Adiabatic choked blowdown of a gas cylinder

A cylinder of volume V holds gas at pressure p₀ and temperature T₀. At t = 0 an orifice of area A opens to surroundings at pressure pₐ. While the orifice is choked, the cylinder pressure follows

p/p₀ = [1 + (γ − 1)t/(2τ)]^(−2γ/(γ − 1))   (1)

τ = V/(C_d A c₀) · [(γ + 1)/2]^((γ + 1)/(2(γ − 1)))   (2)

The page derives this twice, lists what each route assumes, and applies the result to a hydrogen cylinder.

Conventions

All pressures are absolute. The gas is ideal with constant specific heats c_p and c_v per unit mass, and γ = c_p/c_v > 1. With the gas constant per unit mass R_s = c_p − c_v:

p = ρR_sT,   c² = γR_sT = γp/ρ,   c_pT = c²/(γ − 1)

Here ρ is the density and c the speed of sound. Symbols without a subscript refer to the gas at rest in the cylinder at time t, subscript 0 to its state at t = 0, and subscript e to the throat, the narrowest section of the stream. The mass in the cylinder is m = ρV, and w is the mass leaving per unit time, counted positive. The discharge coefficient C_d is the ratio of the actual w to the value for ideal one-dimensional flow through the full area A. It is taken as constant.

One abbreviation serves both routes:

K = [2/(γ + 1)]^((γ + 1)/(2(γ − 1))),   so that τ = V/(C_d A K c₀)

Route 1: energy balance and a differential equation

Step 1. The largest flux through the throat.

The flow through the orifice is treated as steady at each instant, adiabatic and reversible up to the throat. Conservation of energy along the stream gives the throat speed v:

v²/2 = c_p(T − T_e)

Let θ = T_e/T. Then

v² = [2/(γ − 1)] · c²(1 − θ)

The reversible adiabatic law gives ρ_e = ρθ^(1/(γ − 1)). The mass flux G = ρ_e v therefore obeys

[G/(ρc)]² = [2/(γ − 1)] · θ^(2/(γ − 1)) · (1 − θ)

This vanishes at θ = 0 and at θ = 1 and is positive between them. Setting the derivative of its logarithm to zero gives

2/[(γ − 1)θ] = 1/(1 − θ),   hence θ = 2/(γ + 1)

This is the single stationary point, so it is the maximum. There 1 − θ = (γ − 1)/(γ + 1), and the factors in front combine to 2/(γ + 1):

[G/(ρc)]² = [2/(γ + 1)]^(2/(γ − 1) + 1) = [2/(γ + 1)]^((γ + 1)/(γ − 1)) = K²

At the maximum v² = [2/(γ + 1)] · c² = θc² = c_e². The gas moves through the throat at the local speed of sound, so a small pressure disturbance from downstream cannot travel back through it. This is the choked state, and its mass flow is

w = C_d A K ρ c   (3)

Step 2. Balances for the cylinder.

Draw a control surface around the gas in the cylinder, with its outlet just upstream of the orifice, where the speed is still taken as zero. Mass conservation reads

V dρ/dt = −w   (4)

The internal energy inside is Vρc_vT = Vp/(γ − 1). No heat enters from the wall. Each unit of mass that leaves carries its internal energy and the flow work p/ρ, together the enthalpy c_pT. The energy balance is

[V/(γ − 1)] dp/dt = −w c_pT = −w c²/(γ − 1)

V dp/dt = −w c²   (5)

Step 3. An equation for the speed of sound.

Insert (3) into (4) and (5), and use ρc² = γp in the second:

d ln ρ/dt = −C_d A K c/V

d ln p/dt = −γ C_d A K c/V

Since c² is proportional to p/ρ, half the difference of these two lines gives

d ln c/dt = −[(γ − 1)/2] C_d A K c/V   (6)

Divide (6) by −c. The left side becomes −(1/c²) dc/dt, which is the derivative of 1/c:

d(1/c)/dt = [(γ − 1)/2] C_d A K/V

The right side is constant, so 1/c grows linearly in time. Multiplication by c₀ and integration from t = 0 give

c₀/c = 1 + (γ − 1)t/(2τ)   (7)

Step 4. Back to pressure.

The ratio of the rates of ln p and ln c is 2γ/(γ − 1). Hence

p/p₀ = (c/c₀)^(2γ/(γ − 1))

Equation (7) turns this into (1).

Route 2: the gas that stays behind and a geometric series

This route writes no energy balance for the cylinder and solves no differential equation in time. It follows the gas that has not yet left, then adds up the times needed to remove successive portions.

Step 1. The state when a fraction x remains.

Consider the moment at which the mass in the cylinder is xm₀, with m₀ = ρ₀V. Trace this gas back to t = 0. The density was uniform then, so this gas filled the volume xV. Now it fills V. In between it pushed the departing gas ahead of it without exchanging heat, and the expansion is taken as reversible. For this fixed body of gas the adiabatic law gives

pV^γ = p₀(xV)^γ,   hence p/p₀ = x^γ   (8)

The density is ρ = xρ₀. From c² = γp/ρ it follows that

c/c₀ = x^((γ − 1)/2)   (9)

Step 2. The sonic throat from the momentum equation.

Let the stream cross-section be a. Steady mass flow means that ρva is constant along the stream:

dρ/ρ + dv/v + da/a = 0

Without friction, momentum conservation is v dv = −dp/ρ. Along a reversible adiabatic path dp = c² dρ, with c here the local speed of sound. Thus dρ/ρ = −(v²/c²) dv/v, and

da/a = (v²/c² − 1) dv/v

At the narrowest section da = 0. If the gas is still accelerating there, dv is not zero, and v must equal the local speed of sound c_e.

Next integrate v dv = −c² dρ/ρ from rest in the cylinder to the throat. The square of the local speed of sound varies as ρ^(γ − 1), so

v²/2 = (c² − c_e²)/(γ − 1)

where c again belongs to the gas at rest. Setting v = c_e gives

c_e²/c² = 2/(γ + 1)

The density ratio is ρ_e/ρ = (c_e/c)^(2/(γ − 1)). The flux is then

ρ_e c_e = ρc (c_e/c)^((γ + 1)/(γ − 1)) = Kρc

Multiply by C_d A and insert ρ = xρ₀ and (9):

w = (m₀/τ) x^((γ + 1)/2)   (10)

Step 3. Removing the gas in equal proportions.

Choose a final fraction x < 1 and a whole number N. Let ε = ln(1/x)/N and q = e^(−ε), so that q^N = x. Divide the blowdown into N stages. In stage n, with n = 0, 1, …, N − 1, the remaining fraction falls from qⁿ to qⁿ⁺¹, and the mass m₀qⁿ(1 − q) leaves.

By (10) the mass flow decreases during a stage. Its starting value gives a lower bound on the duration:

Δtₙ ≥ m₀qⁿ(1 − q)/[(m₀/τ)q^(n(γ + 1)/2)] = τ(1 − q)q^(−nb),   b = (γ − 1)/2

Its final value gives an upper bound, which is the same expression multiplied by q^(−(γ + 1)/2).

The lower bounds form a geometric series with ratio q^(−b). Their sum is

S = τ(1 − q)(q^(−Nb) − 1)/(q^(−b) − 1) = τ(x^(−b) − 1) · (1 − e^(−ε))/(e^(bε) − 1)

The total time t lies between S and S·q^(−(γ + 1)/2). Now let N grow without limit at fixed x. Then ε → 0 and q → 1. The numerator 1 − e^(−ε) starts as ε and the denominator e^(bε) − 1 as bε, so their ratio tends to 1/b. Both bounds on t meet at

t = (τ/b)(x^(−b) − 1) = [2τ/(γ − 1)] · [x^(−(γ − 1)/2) − 1]   (11)

Step 4. Back to pressure.

Solve (11) for the remaining fraction:

x = [1 + (γ − 1)t/(2τ)]^(−2/(γ − 1))

Raising this to the power γ, as (8) requires, gives (1).

When the choked phase ends

Both routes give the same throat pressure. From T_e/T = 2/(γ + 1) and the adiabatic law,

p_e = p[2/(γ + 1)]^(γ/(γ − 1))

The throat remains choked while this p_e is at least pₐ. The last cylinder pressure for which (1) applies is therefore

p* = pₐ[(γ + 1)/2]^(γ/(γ − 1))

If p₀ > p*, solving (1) for the time gives

t* = [2τ/(γ − 1)] · [(p₀/p*)^((γ − 1)/(2γ)) − 1]

Equation (1) holds for 0 ≤ t ≤ t*.

What each route assumes

Shared premises:
• The gas is ideal, with constant γ.
• The cylinder has a fixed volume, receives no gas and takes up no heat from its wall.
• The gas in the cylinder has uniform pressure and negligible kinetic energy.
• The orifice flow adjusts at once to the state in the cylinder. It is adiabatic and reversible up to the throat, and C_d is constant.
• The orifice is choked.

Particular to route 1:
• The gas in the cylinder is well mixed at every moment. This lets one temperature T stand both for the contents and for the gas that leaves.
• Energy is conserved for the open cylinder. Reversible expansion of the contents is not put in. It comes out, because the rates of ln p and ln ρ have the ratio γ, which makes p/ρ^γ constant.
• Choking is identified with the largest flux that the throat relations allow.

Particular to route 2:
• The gas is uniform at t = 0, and the part that stays behind expands adiabatically and reversibly. Mixing at later times need not be added as a premise. Portions that start in the same state and follow the same adiabatic law to the same pressure have the same temperature.
• The stream is one-dimensional and frictionless up to the throat, and still accelerates at its narrowest section. This replaces the search for a maximum flux.

The difference matters when a premise is changed. If the wall supplies heat at a rate Q, route 1 needs one more term: (γ − 1)Q is added to the right side of (5). In route 2 the adiabatic law (8) is lost, and with it the link between x and p on which the series rests.

The hydrogen cylinder

The cylinder starts at p₀ = 100 bar and T₀ = 300 K and discharges through an orifice of diameter 0.5 mm into surroundings at 1 bar. Its volume is V = 0.05 m³. The molecular mass is 2.016 amu. Two parameters are assumed: γ = 1.4 and C_d = 0.8. The numbers below are results of this model.

The initial speed of sound is c₀ = √(γk_BT₀/m_H₂) = 1320 m/s, where m_H₂ is the mass of one molecule. Equation (2) gives τ = 418 s. The cylinder holds 404 g of gas at the start, and the initial release rate is w₀ = m₀/τ = 0.967 g/s.

Let f = 1 + (γ − 1)t/(2τ). The quantities needed for a release estimate are powers of f:

pressure: p = p₀ f^(−2γ/(γ − 1))
temperature: T = T₀ f^(−2)
remaining mass: m = m₀ f^(−2/(γ − 1))
release rate: w = w₀ f^(−(γ + 1)/(γ − 1))

The second line follows from (7), because T is proportional to c². The last follows from (10).

Relative to their initial values, the pressure falls fastest, followed by the release rate, the remaining mass and the temperature. The four quantities are plotted against time for the hydrogen cylinder, with γ = 1.4, C_d = 0.8 and the cylinder and orifice data above held fixed, almost up to the end of the choked phase at t*. By t* the pressure is down to 1.9 % of p₀, while the temperature is still 32 % of T₀.

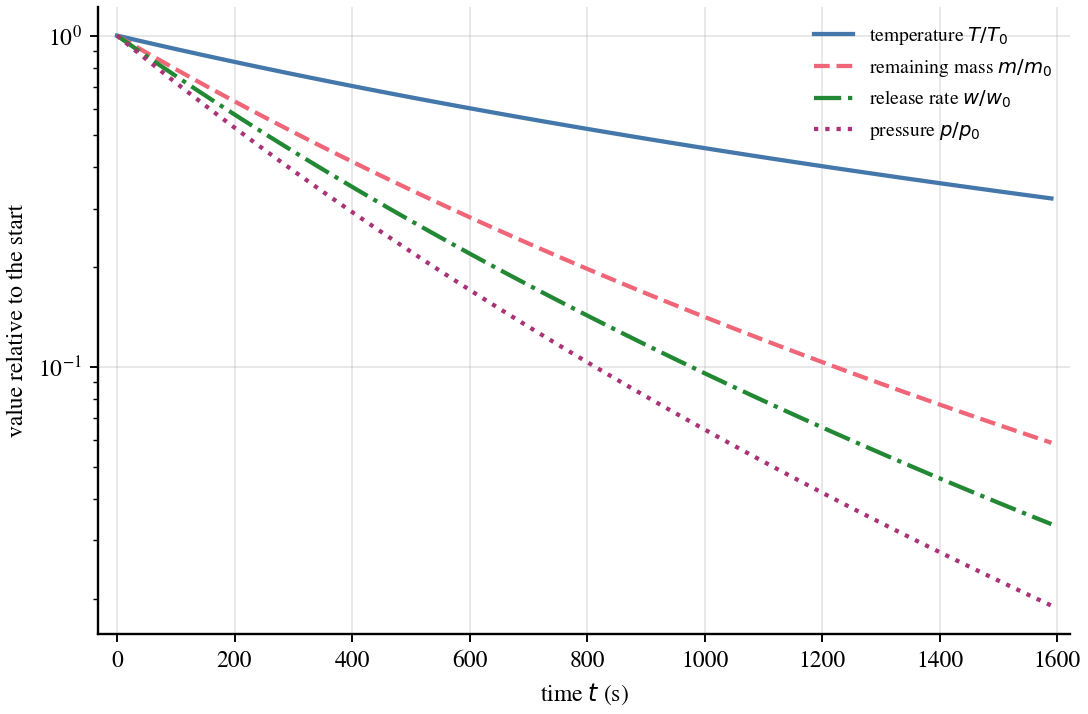

At t = 300 s: p = 39.1 bar, T = 229 K, w = 0.432 g/s.
At t = 600 s: p = 17.1 bar, T = 181 K, w = 0.213 g/s.
At t = 1200 s: p = 4.17 bar, T = 121 K, w = 0.0635 g/s.

The choked phase ends at p* = 1.89 bar, after t* = 1590 s. The gas left in the cylinder is then at 96.6 K.

The release rate also sets the air flow of an exhaust duct that captures all the hydrogen. Let y be the permitted mole fraction of hydrogen after complete mixing. With both gas flows expressed as volumes at T₀ and pₐ, the required air flow is

Q_air = (w k_BT₀/(m_H₂ pₐ)) · (1 − y)/y

For a chosen limit y = 0.01, the initial rate w₀ requires 1.18 m³/s. Since w falls throughout the choked phase, an air flow fixed at this value keeps the mixed stream at or below y until t*.

Two checks on the formula

At t = 0 the slope of (1) is dp/dt = −γp₀/τ, while the remaining mass starts with dm/dt = −m₀/τ. The pressure initially falls γ times as fast in relative terms, because the remaining gas cools as it expands.

For γ → 1 at fixed τ, the logarithm of (1) is −[2γ/(γ − 1)] ln[1 + (γ − 1)t/(2τ)], which tends to −t/τ. The pressure then decays as e^(−t/τ). This is the decay for a constant speed of sound, in agreement with (6), whose right side vanishes at γ = 1.